# Why a level that empties does not stay empty

An electron is placed on a single level at energy zero. The level is coupled equally to every state of an endless, evenly spaced ladder. This is an exactly solvable one-electron model, so the self-energy $\Sigma$ describes the coupling to the ladder, not interactions between electrons. How much of the electron is found on the level, averaged over a very long time? The stick heights in panel (b) are enough for an estimate.

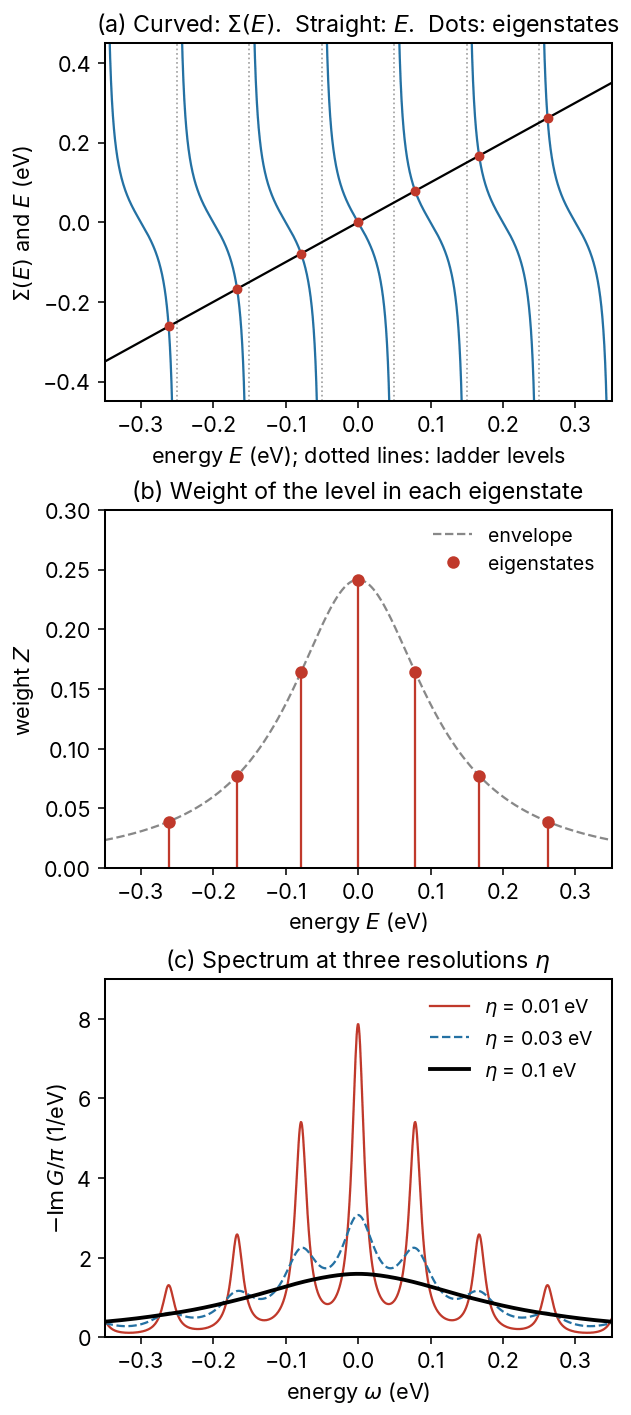

**The long-time average**

Each stick gives the weight $Z_j$ of the level in one eigenstate of energy $E_j$. The probability of finding the electron back on the level is

$$P(t)=\sum_{ij}Z_iZ_j\cos[(E_i-E_j)t/\hbar].$$

The eigenvalues are all different, so every term with $i\neq j$ averages to zero. What remains is $\overline{P}=\sum_j Z_j^2$.

The central stick reaches 0.24 and contributes $0.24^2\approx0.058$. Now read the height of its nearest neighbours, square it and double it: the pair supplies almost as much as the centre, about 0.054. The next pair adds 0.012 and the outermost pair 0.003, which brings the sum to 0.127.

Some eigenstates lie outside the frame. All weights must add up to one, and the seven sticks account for about 0.80, so 0.20 is missing. At the edge of the panel the dashed envelope has already fallen below 0.025, and each missing weight is smaller still. Their squares therefore add less than $0.20\times0.025=0.005$.

A reading error of 0.005, shared by all heights, shifts the sum by about 0.008. Together:

$$\overline{P}=0.13\pm0.01.$$

The inverse, about 8, is an effective number of eigenstates over which the electron is spread. The average stays finite because that number is finite.

**How empty the level gets first**

The central stick also tells how far the initial decay proceeds. Its height is fixed by the slope of the blue curve where it passes through the origin in panel (a):

$$Z_0=\frac{1}{1-\Sigma'(0)}=\frac{1}{1+\pi\Gamma/2d},$$

where $d$ is the distance between dotted lines and $\Gamma/\hbar$ is the initial decay rate. Until the ladder sends its first signal back, at $T=2\pi\hbar/d$, the decay is purely exponential. The probability left at that moment is

$$P(T)=e^{-\Gamma T/\hbar}=e^{-4(1/Z_0-1)}.$$

With $Z_0=0.24$ the exponent is $-12.7$, and $P(T)\approx3\times10^{-6}$. An error of 0.005 in $Z_0$ moves this between about 2 and $4\times10^{-6}$.

So the level empties to a few parts per million, yet its long-time average is 13%. The same sticks give both numbers. Near-complete emptying requires the contributions of the eigenstates to cancel at a particular time. With discrete energies, that cancellation cannot last: the phases keep turning, and the amplitude comes back.

**Where the return goes in the spectrum**

For the spacing in panel (a), $d=0.1$ eV, the return begins at $T\approx41$ fs. Computing the spectrum with a broadening $\eta$ amounts to multiplying the amplitude by $e^{-\eta t/\hbar}$. At time $T$ this factor is $e^{-2\pi\eta/d}$:

- for $\eta=0.01$ eV it is 0.53, so much of the returning amplitude survives;
- for $\eta=0.1$ eV it is 0.002, so almost none does.

Compare the red and the thick black curves in panel (c) with these two factors. The separate peaks are the spectral trace of the return, and the smooth curve is what the level looks like when the return has been damped away by hand.

For the long-time average itself to vanish, the weight must be spread over ever more eigenstates. That happens when $d\to0$ at fixed $\Gamma$, with the square of each coupling shrinking in proportion to $d$. The first return then moves to infinite time, and the exponential decay becomes permanent.